## Appendix: Ion mean free path from plasma-loaded wavelengths at two frequencies

### Data and unknowns

A model CF$_4$ etcher with electrode gap $L=$ 40 mm is moved from 27 to 60 MHz. The values below were made for this exercise and rounded, in the form that a calculation of the discharge would yield. $V$ is the mean voltage across each of two equal sheaths, and $j$ is the ion current density at the electrode. The wavelength is $\lambda=2\pi/k$, with $k$ from a fit of the Bessel function $J_0(kr)$ to the radial profile of the gap voltage.

| $f$ (MHz) | $V$ (V) | $\lambda$ (m) | $j$ (A/m²) |
|---|---|---|---|
| 27 | 200 | 6.13 | 0.272 |
| 60 | 100 | 1.85 | 0.648 |

The relative standard errors are $\sigma_\lambda=$ 1% for each wavelength and $\sigma_j=$ 3% for each current density, all independent. $L$, $f$ and $V$ are taken as free of error. The ions are taken to be CF$_3^+$ with $M=$ 69 amu. The unknowns are the ion mean free path $\ell$, equal at both frequencies, and the ion current density $j_r$ at the reference point $f_r=$ 60 MHz, $V_r=$ 100 V.

### Wavelength and sheath thickness

Fields vary as $e^{i\omega t}$. Each sheath is an electron-free layer of thickness $s$. Two premises enter: the skin effect is weak, so that the magnetic field $H_\phi$ is uniform across the gap, and the voltage across the plasma is neglected against that across the sheaths. With $U=\int_0^L E_z\,dz$, the laws of Faraday and Ampère give

$$\frac{dU}{dr}=i\omega\mu_0 L H_\phi,\qquad \frac1r\frac{d(rH_\phi)}{dr}=i\omega\frac{\varepsilon_0}{2s}U .$$

Eliminating $H_\phi$ gives Bessel's equation for $U$, with $k^2=(\omega^2/c^2)\,L/(2s)$. With $\lambda_0=c/f$,

$$\frac{\lambda}{\lambda_0}=\sqrt{\frac{2s}{L}},\qquad s=\frac L2\left(\frac{\lambda f}{c}\right)^2 .$$

### Collisional sheath

In the sheath the ions drift at $u=a\sqrt E$, with $a=\sqrt{2e\ell/(\pi M)}$. Let $x$ run from the plasma edge, where $E=0$, towards the electrode. Poisson's equation with constant $j$ reads $\varepsilon_0\,dE/dx=j/(a\sqrt E)$, so

$$E=\left(\frac{3jx}{2\varepsilon_0 a}\right)^{2/3}.$$

Integration from $0$ to $s$ gives $V$, and solving for $j$ gives the collisional Child law

$$j=K\varepsilon_0 a\,\frac{V^{3/2}}{s^{5/2}},\qquad K=\frac23\left(\frac53\right)^{3/2}.$$

The plasma density is taken as $n\propto f^2V$. With a fixed Bohm speed and a fixed ratio of edge to bulk density, $j\propto n$. At fixed $\ell$ the Child law then gives $s^{5/2}\propto V^{1/2}f^{-2}$, hence $s\propto V^{1/5}f^{-4/5}$ and

$$\boxed{\frac{\lambda}{\lambda_0}\propto V^{1/10}L^{-1/2}f^{-2/5},\qquad \lambda\propto V^{1/10}L^{-1/2}f^{-7/5}}$$

At constant $V$ and $L$, the move from 27 to 60 MHz multiplies $\lambda_0$ by 0.450 and $\lambda$ by 0.327.

### Test of the frequency exponent

With the voltage exponent $1/10$ taken from the model, the two wavelengths give the frequency exponent

$$\beta=\frac{\ln\left[(\lambda_2/\lambda_1)(V_1/V_2)^{1/10}\right]}{\ln(f_2/f_1)},\qquad \sigma_\beta=\frac{\sqrt2\,\sigma_\lambda}{\ln(f_2/f_1)} .$$

The result is $\beta=$ -1.414 with $\sigma_\beta=$ 0.018, which agrees with $-7/5$ within one standard error.

The wavelength at 27 MHz lies close to the line of slope $-7/5$ drawn through the value at 60 MHz, and this line falls more steeply than the free-space wavelength $\lambda_0$. Plotted are the wavelengths against frequency at fixed $L=$ 40 mm and $V_r=$ 100 V, with the datum at 27 MHz carried to $V_r$ by the factor $(V_r/V_1)^{1/10}$.

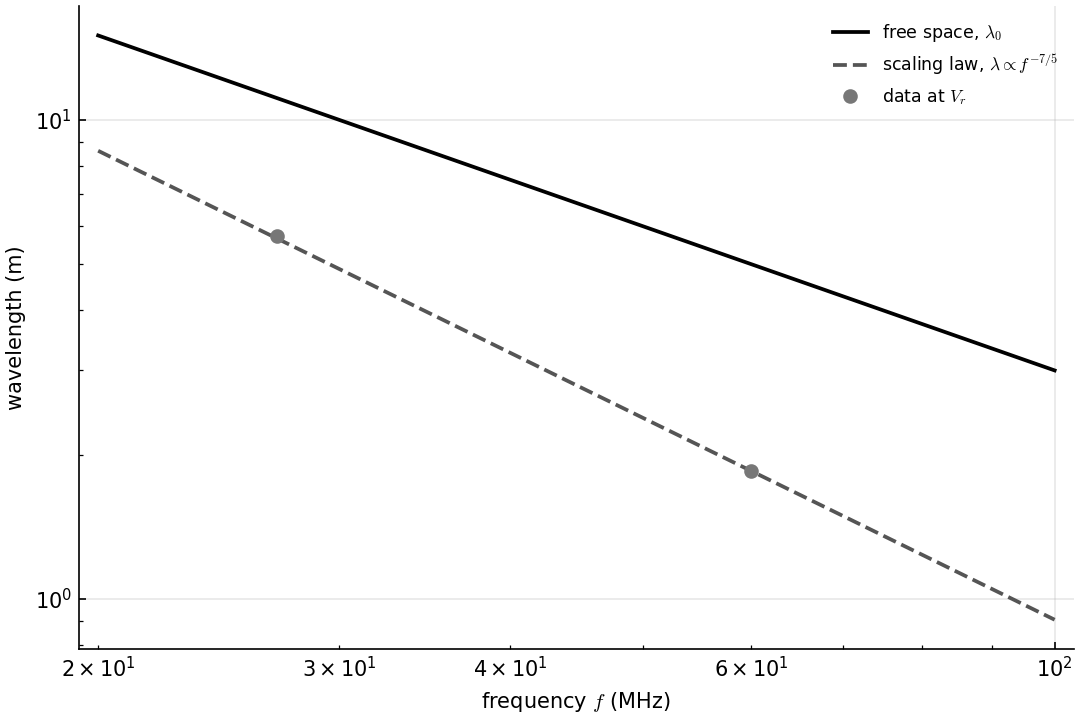

### Inversion

Each datum is carried to the reference point by the scaling:

$$s_{r,m}=\frac L2\left(\frac{\lambda_m f_m}{c}\right)^2\left(\frac{V_r}{V_m}\right)^{1/5}\left(\frac{f_m}{f_r}\right)^{4/5},\qquad j_{r,m}=j_m\,\frac{V_r}{V_m}\left(\frac{f_r}{f_m}\right)^2 .$$

| $m$ | $s_{r,m}$ (mm) | $j_{r,m}$ (A/m²) |
|---|---|---|
| 1 | 2.80 | 0.672 |
| 2 | 2.74 | 0.648 |

Because the relative errors within each column are equal, least squares in the logarithms gives the geometric means $s_r=\sqrt{s_{r,1}s_{r,2}}=$ 2.77 mm and $j_r=\sqrt{j_{r,1}j_{r,2}}=$ 0.660 A/m². Solving the Child law for $a^2$ and inserting $a^2=2e\ell/(\pi M)$ yields

$$\ell=\frac{\pi M}{2e}\,\frac{j_r^2\,s_r^5}{K^2\varepsilon_0^2V_r^3}=\text{0.50 mm}.$$

This is smaller than the sheath thickness at both frequencies, consistent with a collisional sheath.

### How the errors carry through

Since $s_r\propto\lambda_1\lambda_2$ and $j_r\propto\sqrt{j_1j_2}$, small errors obey

$$\frac{\delta\ell}{\ell}=5\left(\frac{\delta\lambda_1}{\lambda_1}+\frac{\delta\lambda_2}{\lambda_2}\right)+\frac{\delta j_1}{j_1}+\frac{\delta j_2}{j_2}.$$

For independent errors, to first order,

$$\frac{\sigma_\ell}{\ell}=\sqrt{2\cdot5^2\,\sigma_\lambda^2+2\sigma_j^2},\qquad \frac{\sigma_{j_r}}{j_r}=\frac{\sigma_j}{\sqrt2}.$$

The inferred parameters are therefore

- $\ell=$ 0.50 ± 0.04 mm, a relative error of 8.2%;
- $j_r=$ 0.660 ± 0.014 A/m².

The wavelengths contribute 74% of the variance of $\ln\ell$, although their relative errors are the smaller ones: each enters $\ell$ with a factor of five, each current density with a factor of one.